## Premises

**Student:** An $N$-electron wavefunction depends on the coordinates of all $N$ electrons. You claim that its energy follows linearly from a matrix that describes two of them. How can the others drop out without an approximation?

**Lecturer:** Let us list the premises, so that you can check whether anything else gets used. First, the electrons are nonrelativistic and the nuclei are fixed point charges $Z_\mu$ at positions $\mathbf R_\mu$. In atomic units, with energies in hartree and lengths in bohr,

$$
\hat H=\sum_{i=1}^N \hat h(i)+\frac12\sum_{i\ne j}\frac1{r_{ij}},\qquad
\hat h=-\frac12\nabla^2-\sum_\mu\frac{Z_\mu}{|\mathbf r-\mathbf R_\mu|}. \tag{1}
$$

The repulsion between the nuclei is a constant, which I leave out of the energy. Second, we have a finite set of orthonormal spin orbitals $\phi_p(\mathbf x)$ of finite kinetic energy, where $\mathbf x$ collects position and spin. They may be complex. Third, $\Psi$ is a normalised linear combination of Slater determinants built from them, all with the same electron number $N\ge2$.

**Student:** And $\Psi$ is the ground state?

**Lecturer:** It need not be an eigenstate at all. By its energy I mean $E=\langle\Psi|\hat H|\Psi\rangle$. The integrals we shall need are

$$
h_{pq}=\int\phi_p^*\,\hat h\,\phi_q\,d\mathbf x,\qquad
(pq|rs)=\iint\frac{\phi_p^*(\mathbf x_1)\phi_q(\mathbf x_1)\,\phi_r^*(\mathbf x_2)\phi_s(\mathbf x_2)}{r_{12}}\,d\mathbf x_1\,d\mathbf x_2 . \tag{2}
$$

So $p,q$ belong to electron 1 and $r,s$ to electron 2. Sums over these indices run over all the spin orbitals without restriction.

**Student:** I object already. Acting with $\hat H$ can take $\Psi$ out of the space spanned by your determinants.

**Lecturer:** It can, but the bra lies inside that space, so the part of $\hat H\Psi$ outside it contributes zero to $E$. The finite basis restricts which $\Psi$ we can write. For such a $\Psi$, we may replace each operator by its projection onto the basis without changing $E$.

## The Hamiltonian in creation and annihilation operators

**Lecturer:** Let $a_p^\dagger$ create an electron in $\phi_p$ and let $a_p$ remove one, with

$$
\{a_p,a_q^\dagger\}=\delta_{pq},\qquad \{a_p,a_q\}=\{a_p^\dagger,a_q^\dagger\}=0,\qquad a_p|0\rangle=0. \tag{3}
$$

A normalised determinant is a string of $N$ different creators acting on the vacuum $|0\rangle$. Also let $e_{pq}(i)$ be the operator $|\phi_p\rangle\langle\phi_q|$ acting on electron $i$. By (2), the projected operators are

$$
\hat h(i)\to\sum_{pq}h_{pq}\,e_{pq}(i),\qquad
\frac1{r_{ij}}\to\sum_{pqrs}(pq|rs)\,e_{pq}(i)\,e_{rs}(j).
$$

Acting on a determinant, $\sum_i e_{pq}(i)$ replaces $\phi_q$ by $\phi_p$ in the same position, and gives zero if $\phi_q$ is absent. The product $a_p^\dagger a_q$ does the same. Indeed, (3) gives $[a_p^\dagger a_q,a_r^\dagger]=\delta_{qr}a_p^\dagger$, so commuting it through the string makes that replacement, and the leftover term annihilates the vacuum. The determinants span our space, hence $\sum_i e_{pq}(i)=a_p^\dagger a_q$ on it.

**Student:** Then the repulsion should contain $a_p^\dagger a_q\,a_r^\dagger a_s$, one factor for each electron.

**Lecturer:** That product includes the terms $i=j$, in which an electron repels itself. Since $e_{pq}(i)e_{rs}(i)=\delta_{qr}e_{ps}(i)$, subtracting them gives

$$
\sum_{i\ne j}e_{pq}(i)e_{rs}(j)
=a_p^\dagger a_qa_r^\dagger a_s-\delta_{qr}a_p^\dagger a_s
=-a_p^\dagger a_r^\dagger a_qa_s
=a_p^\dagger a_r^\dagger a_sa_q .
$$

The second equality uses $a_qa_r^\dagger=\delta_{qr}-a_r^\dagger a_q$, and the third exchanges the two annihilators. That is why $s$ stands before $q$. The projected Hamiltonian is therefore

$$
\hat H=\sum_{pq}h_{pq}\,a_p^\dagger a_q+\frac12\sum_{pqrs}(pq|rs)\,a_p^\dagger a_r^\dagger a_sa_q . \tag{4}
$$

## The linear functional

**Lecturer:** Define the one- and two-particle reduced density matrices, the 1-RDM and the 2-RDM, by

$$
\gamma_{pq}=\langle\Psi|a_p^\dagger a_q|\Psi\rangle,\qquad
\Gamma_{pqrs}=\langle\Psi|a_p^\dagger a_r^\dagger a_sa_q|\Psi\rangle . \tag{5}
$$

Now take the expectation value of (4). The integrals are numbers and the sums are finite, so both move outside the bracket:

$$
\boxed{E=\sum_{pq}h_{pq}\,\gamma_{pq}+\frac12\sum_{pqrs}(pq|rs)\,\Gamma_{pqrs}} \tag{6}
$$

**Student:** I still haven't seen the other $N-2$ electrons leave.

**Lecturer:** Read $\Gamma_{pqrs}$ as the scalar product of $a_ra_p\Psi$ with $a_sa_q\Psi$. Each of these is a state of $N-2$ electrons, and the scalar product integrates over all their coordinates. No term of (1) involves more than two electrons, so that integration can be done before the Hamiltonian is applied.

**Student:** Why call it linear? An expectation value is quadratic in the wavefunction.

**Lecturer:** The matrices are quadratic in $\Psi$, and $E$ is linear in the matrices, with coefficients that are independent of the state once the orbitals are fixed. For a mixture of $N$-electron states $\Psi_\nu$ with weights $w_\nu\ge0$ that sum to one, $E$, $\gamma$ and $\Gamma$ are each the weighted average of their pure-state values. So (6) holds for mixtures with the same coefficients.

**Student:** Yet the energy of a single determinant has Coulomb and exchange terms, and those are quadratic in $\gamma$.

**Lecturer:** Take a determinant with occupations $n_p$ equal to 0 or 1, so that $\gamma_{pq}=n_p\delta_{pq}$. For $\Gamma_{pqrs}$ to be nonzero, the creators must put back the two electrons that were removed. Either $p=q$ and $r=s$, or $p=s$ and $r=q$, which costs one exchange of operators. Thus

$$
\Gamma_{pqrs}=n_pn_r(\delta_{pq}\delta_{rs}-\delta_{ps}\delta_{rq})
=\gamma_{pq}\gamma_{rs}-\gamma_{ps}\gamma_{rq}\qquad\text{(one determinant)}. \tag{7}
$$

Inserting (7) into (6) produces your Coulomb and exchange terms. The nonlinearity sits in this special relation between $\Gamma$ and $\gamma$, while (6) stays linear in $\Gamma$.

## Symmetries and sum rules

**Student:** If (7) is special, I have to treat $\gamma$ and $\Gamma$ as independent in general.

**Lecturer:** No, because $\Gamma$ determines $\gamma$. Begin with the symmetries. Taking the adjoint of the operators in (5), or exchanging the two creators or the two annihilators, gives

$$
\gamma_{pq}^*=\gamma_{qp},\qquad
\Gamma_{pqrs}^*=\Gamma_{qpsr},\qquad
\Gamma_{pqrs}=-\Gamma_{rqps}=-\Gamma_{psrq}=\Gamma_{rspq}. \tag{8}
$$

Next, the number operator $\hat N=\sum_r a_r^\dagger a_r$ counts the creators in a determinant, so $\hat N\Psi=N\Psi$ by the third premise. With $\Psi$ normalised,

$$
\operatorname{Tr}\gamma=\sum_p\gamma_{pp}=N. \tag{9}
$$

Now set $s=r$ in $\Gamma$ and sum over $r$. The two middle operators add up to $\hat N$:

$$
\sum_r\Gamma_{pqrr}=\langle\Psi|a_p^\dagger\hat Na_q|\Psi\rangle .
$$

**Student:** Which gives $N\gamma_{pq}$.

**Lecturer:** Look at the state on which $\hat N$ acts. One electron has already been removed from it. From (3), $[\hat N,a_q]=-a_q$, so $\hat Na_q\Psi=(N-1)a_q\Psi$. Therefore

$$
\sum_r\Gamma_{pqrr}=(N-1)\,\gamma_{pq},\qquad
\sum_p\Gamma_{pprs}=(N-1)\,\gamma_{rs}, \tag{10}
$$

where the second form follows from the first by $\Gamma_{pqrs}=\Gamma_{rspq}$. Setting $q=p$, summing, and using (9), we obtain

$$
\operatorname{Tr}\Gamma\equiv\sum_{pr}\Gamma_{pprr}=N(N-1). \tag{11}
$$

In this normalisation $\Gamma$ counts ordered pairs of electrons. The factor $1/2$ in (6) compensates for counting each pair twice.

## One matrix and one trace

**Lecturer:** Because $N\ge2$, we can divide (10) by $N-1$ and eliminate $\gamma$. Write the one-electron energy as two equal halves, using the first form of (10) in one half and the second form in the other:

$$
\sum_{pq}h_{pq}\gamma_{pq}
=\frac1{2(N-1)}\sum_{pqrs}\left(h_{pq}\delta_{rs}+\delta_{pq}h_{rs}\right)\Gamma_{pqrs}.
$$

Adding the repulsion term of (6) gives

$$
E=\frac12\sum_{pqrs}K_{pqrs}\,\Gamma_{pqrs},\qquad
K_{pqrs}=\frac{h_{pq}\delta_{rs}+\delta_{pq}h_{rs}}{N-1}+(pq|rs). \tag{12}
$$

By (2) and orthonormality, $K_{pqrs}$ is the matrix element, between the bra $\phi_p(\mathbf x_1)\phi_r(\mathbf x_2)$ and the ket $\phi_q(\mathbf x_1)\phi_s(\mathbf x_2)$, of the two-particle reduced Hamiltonian

$$
\hat K(1,2)=\frac{\hat h(1)+\hat h(2)}{N-1}+\frac1{r_{12}}. \tag{13}
$$

**Student:** Dividing by $N-1$ weakens the kinetic energy and the nuclear attraction. Haven't you changed the system?

**Lecturer:** Sum (13) over all pairs $i<j$. Each electron belongs to $N-1$ pairs, so each $\hat h(i)$ is recovered with weight one, and each repulsion appears once. Hence $\sum_{i<j}\hat K(i,j)=\hat H$. Notice that $\hat K$ depends on $N$, so an atom and its ion have different reduced Hamiltonians.

**Student:** A sum over four indices isn't yet a trace.

**Lecturer:** Treat an ordered pair of spin orbitals as one index, and define the square matrices

$$
\mathbf K_{(pr),(qs)}=K_{pqrs},\qquad \mathbf D_{(qs),(pr)}=\Gamma_{pqrs}.
$$

The matrix $\mathbf D$ is the 2-RDM with its elements rearranged, and its ordinary trace is the sum (11). The column index of $\mathbf K$ is the row index of $\mathbf D$ and conversely, so (12) becomes

$$
\boxed{E=\tfrac12\operatorname{Tr}(\mathbf K\mathbf D),\qquad \operatorname{Tr}\mathbf D=N(N-1)} \tag{14}
$$

The energy is a linear functional of the 2-RDM alone. We used a Hamiltonian with one- and two-electron terms, orthonormal spin orbitals, and a normalised state or mixture with a definite $N\ge2$.

**Student:** Is that last condition more than a way to avoid dividing by zero?

**Lecturer:** It is. For $N=1$, two annihilators give zero, so every state has $\Gamma=0$, whatever its energy. Equation (6) survives in that case, but $\Gamma$ cannot supply the energy.

## Natural orbitals and admissible matrices

**Student:** Your matrices depend on the orbitals I choose. The energy of a given state had better not.

**Lecturer:** Change to $\phi'_q=\sum_p\phi_pU_{pq}$ with $U$ unitary. Creators transform with $U$ and annihilators with $U^*$. With the index order I chose, $\mathbf K$ and $\mathbf D$ then undergo the same transformation, $\mathbf D'=(U\otimes U)^\dagger\mathbf D\,(U\otimes U)$ and likewise for $\mathbf K$. The trace of their product is unchanged.

Similarly, the transpose of $\gamma$ becomes $U^\dagger\gamma^{\mathsf T}U$. It is Hermitian by (8), so some $U$ makes it diagonal. The resulting orbitals are the natural spin orbitals, and the diagonal elements $n_p$ are their occupation numbers. In that basis the one-electron energy is $\sum_p n_ph_{pp}$. Moreover, in any orthonormal basis (3) gives

$$
\gamma_{pp}=\|a_p\Psi\|^2=1-\|a_p^\dagger\Psi\|^2,\qquad\text{so}\qquad 0\le\gamma_{pp}\le1. \tag{15}
$$

**Student:** Then I can forget wavefunctions. I'll minimise (14) over all matrices with the symmetries (8) and the right trace.

**Lecturer:** You need more conditions. For any vector $v$ with pair indices,

$$
v^\dagger\mathbf Dv=\Big\|\sum_{qs}v_{qs}^*\,a_sa_q\Psi\Big\|^2\ge0,
$$

so $\mathbf D$ has to be positive semidefinite.

**Student:** Then I impose that too.

**Lecturer:** Here is a matrix that passes your tests. Take the 2-RDM (7) of the two-electron determinant made of $\phi_1$ and $\phi_2$, and multiply it by $N(N-1)/2$. It has the symmetries, it is positive semidefinite, and its trace is $N(N-1)$. But (10) gives $\gamma_{11}=\gamma_{22}=N/2$, which violates (15) for $N\ge3$. No state or mixture of $N$ electrons has this 2-RDM.

It can also undercut the lowest energy. Switch off the repulsion, take $N=3$, and let the orbitals diagonalise $h$ with lowest eigenvalues $\varepsilon_1\le\varepsilon_2<\varepsilon_3$. The trial matrix gives $\tfrac32(\varepsilon_1+\varepsilon_2)$, below the ground-state value $\varepsilon_1+\varepsilon_2+\varepsilon_3$. To inherit the variational principle from wavefunctions, restrict the search to matrices that come from $N$-electron states or their mixtures. Such matrices are called $N$-representable.

**Student:** Your counterexample fails for two electrons.

**Lecturer:** For two electrons your conditions suffice. Write $|\Psi\rangle=2^{-1/2}\sum_{qs}C_{qs}a_q^\dagger a_s^\dagger|0\rangle$, with $C_{qs}=-C_{sq}$ and $\sum_{qs}|C_{qs}|^2=1$. By (3), $a_sa_q|\Psi\rangle=\sqrt2\,C_{qs}|0\rangle$. Regarding $C$ as a vector with a pair index, we get

$$
\Gamma_{pqrs}=2\,C_{pr}^*C_{qs},\qquad \mathbf D=2\,CC^\dagger. \tag{16}
$$

Any positive semidefinite $\mathbf D$ with the symmetries (8) and trace 2 has a spectral decomposition $2\sum_\nu w_\nu C_\nu C_\nu^\dagger$. The $C_\nu$ are antisymmetric and the positive weights sum to one, so it is the 2-RDM of a mixture of two-electron states.

## Li⁺ with two configurations

**Student:** Show me a case in which $\Gamma$ holds something that $\gamma$ misses.

**Lecturer:** Take Li⁺, with $N=2$ and nuclear charge $Z$ = 3. From now on, $k,l=1,2$ label two real spatial orbitals, 1s and 2s. As a spin-orbital index, $k$ means spin up and $\bar k$ means spin down. The model state is

$$
|\Psi\rangle=\left(c_1\,a_1^\dagger a_{\bar1}^\dagger+c_2\,a_2^\dagger a_{\bar2}^\dagger\right)|0\rangle,\qquad c_1=\cos\theta,\quad c_2=\sin\theta . \tag{17}
$$

Removing both electrons gives $a_{\bar k}a_k|\Psi\rangle=c_k|0\rangle$ and $a_ka_{\bar k}|\Psi\rangle=-c_k|0\rangle$, while every other pair of annihilators gives zero. The nonvanishing elements of $\Gamma$ are therefore

$$
\Gamma_{kl\bar k\bar l}=\Gamma_{\bar k\bar lkl}=c_kc_l,\qquad
\Gamma_{k\bar l\bar kl}=\Gamma_{\bar klk\bar l}=-c_kc_l . \tag{18}
$$

Their trace is $2(c_1^2+c_2^2)=2$, as (11) requires. The contraction (10) gives

$$
\gamma_{kl}=\gamma_{\bar k\bar l}=c_k^2\,\delta_{kl},
$$

with zero between opposite spins. So 1s and 2s are the natural orbitals of this state, with occupation $n_k=c_k^2$ for each spin.

In (12), the last two families in (18) multiply elements of $K$ that vanish by spin orthogonality. The first two contribute equally and cancel the factor $1/2$. Since $K_{kl\bar k\bar l}=2h_{kk}\delta_{kl}+(kl|kl)$, we have

$$
E=\sum_{kl}c_kc_l\,K_{kl\bar k\bar l}
=2n_1h_{11}+2n_2h_{22}+n_1J_1+n_2J_2+2c_1c_2X, \tag{19}
$$

where $J_1=(11|11)$, $J_2=(22|22)$ and $X=(12|12)$.

**Student:** You can't get numbers until you say what 1s and 2s are.

**Lecturer:** I choose model orbitals $R_k(r)/\sqrt{4\pi}$ with a common exponent $\zeta$. With $t=2\zeta r$,

$$
R_1=2\zeta^{3/2}e^{-t/2},\qquad R_2=\frac{2}{\sqrt3}\,\zeta^{3/2}(3-t)\,e^{-t/2}.
$$

The second has one radial node. All the integrals we need reduce to $\int_0^\infty t^me^{-bt}dt=m!/b^{m+1}$, which also shows that the two functions are orthonormal. After an integration by parts in the kinetic term, $h_{kk}=\int_0^\infty\left[\tfrac12(dR_k/dr)^2-ZR_k^2/r\right]r^2dr$, and so

$$
h_{11}=\tfrac12\zeta^2-Z\zeta,\qquad h_{22}=\tfrac76\zeta^2-Z\zeta . \tag{20}
$$

For the repulsion, write $R_kR_l\,r^2dr=P_{kl}(t)\,dt$ and $Q_{kl}(t)=\int_0^tP_{kl}(t')\,dt'$. Then

$$
\begin{aligned}
P_{11}&=\tfrac12t^2e^{-t}, & Q_{11}&=1-\left(1+t+\tfrac12t^2\right)e^{-t},\\
P_{12}&=\tfrac1{2\sqrt3}\,t^2(3-t)\,e^{-t}, & Q_{12}&=\tfrac1{2\sqrt3}\,t^3e^{-t},\\
P_{22}&=\tfrac16t^2(3-t)^2e^{-t}, & Q_{22}&=1-\left(1+t+\tfrac12t^2-\tfrac13t^3+\tfrac16t^4\right)e^{-t}.
\end{aligned}
$$

By the shell theorem, the angular average of $1/r_{12}$ is $1/\max(r_1,r_2)$. The regions $r_1>r_2$ and $r_2>r_1$ contribute equally, so

$$
(kl|kl)=4\zeta\int_0^\infty\frac{P_{kl}\,Q_{kl}}{t}\,dt,\qquad
J_1=\tfrac58\zeta,\quad J_2=\tfrac7{16}\zeta,\quad X=\tfrac18\zeta . \tag{21}
$$

**Student:** And may we minimise over $\theta$, after your warning?

**Lecturer:** Yes, because each $\Gamma$ in (18) comes from a state. Call the energies of the two determinants $E_k=2h_{kk}+J_k$. The double-angle formulas turn (19) into

$$
E(\theta)=\tfrac12(E_1+E_2)-\tfrac12(E_2-E_1)\cos2\theta+X\sin2\theta .
$$

Here $E_2-E_1$ and $X$ will both be positive. The minimum occurs when the unit vector $(\cos2\theta,\sin2\theta)$ points along $(E_2-E_1,\,-2X)$:

$$
\theta_0=-\frac12\arctan\frac{2X}{E_2-E_1},\qquad
E(\theta_0)=\frac{E_1+E_2}2-\sqrt{\frac{(E_2-E_1)^2}4+X^2}. \tag{22}
$$

Take an assumed exponent $\zeta$ = 2.7 bohr⁻¹, so that the numbers belong to this model of the ion. In hartree, (20) and (21) give $h_{11}$ = -4.455, $h_{22}$ = 0.405, $J_1$ = 1.68750, $J_2$ = 1.18125 and $X$ = 0.33750. Hence $E_1$ = -7.22250 and $E_2$ = 1.99125 hartree. The optimum has $c_1$ = 0.99933 and $c_2$ = -0.03656.

Now evaluate (19) term by term for the 1s² determinant, for the optimum, and for the state with the sign of $c_2$ reversed. The energies are in hartree.

| Quantity | $\theta=0$ | $\theta=\theta_0$ | $\theta=-\theta_0$ |
|---|---|---|---|
| $n_1$ | 1 | 0.998664 | 0.998664 |
| $n_2$ | 0 | 0.001336 | 0.001336 |
| $2n_1h_{11}+2n_2h_{22}$ | -8.91000 | -8.89701 | -8.89701 |
| $n_1J_1+n_2J_2$ | 1.68750 | 1.68682 | 1.68682 |
| $2c_1c_2X$ | 0 | -0.02466 | 0.02466 |
| $E$ | -7.22250 | -7.23485 | -7.18553 |

**Student:** At the optimum the one-electron energy has gone up. Where does the gain come from?

**Lecturer:** It rises by 0.01299 hartree, but the repulsion falls by 0.02534 hartree, for a net lowering of 0.01235 hartree. Most of that fall is the term $2c_1c_2X$, which comes from $\Gamma_{12\bar1\bar2}=c_1c_2$ and its partners under (8). The determinant formula (7) would set these elements to zero, because our $\gamma$ is diagonal.

**Student:** And the last two columns have the same natural orbitals and the same occupations, so they have the same $\gamma$.

**Lecturer:** Yet their energies differ by $-4c_1c_2X$ = 0.04932 hartree, with one below the 1s² determinant and the other above it. The 1-RDM of (17) contains $c_1^2$ and $c_2^2$ and loses their relative sign, so it does not fix the energy of the state. The 2-RDM retains the product $c_1c_2$, and its trace with the one reduced Hamiltonian (13) gives the energy in all three columns.

Compare the full energy (19) with the same sum without its term $2c_1c_2X$, both plotted against $\theta$ for $Z$ = 3 and $\zeta$ = 2.7 bohr⁻¹. The shortened sum depends only on the occupations, so it is even in $\theta$ and never falls below the energy $E_1$ of the 1s² determinant. The term $2c_1c_2X$ is odd in $\theta$: it moves the minimum to $\theta_0$ = −0.0366 rad and separates the energies at $\pm\theta_0$, although $\gamma$ is the same at both angles.

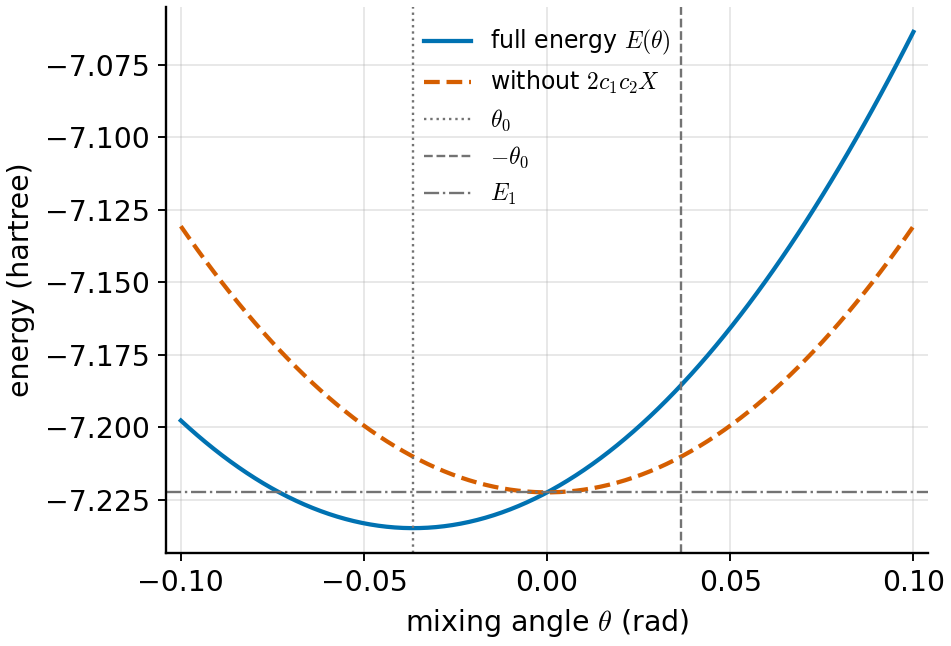

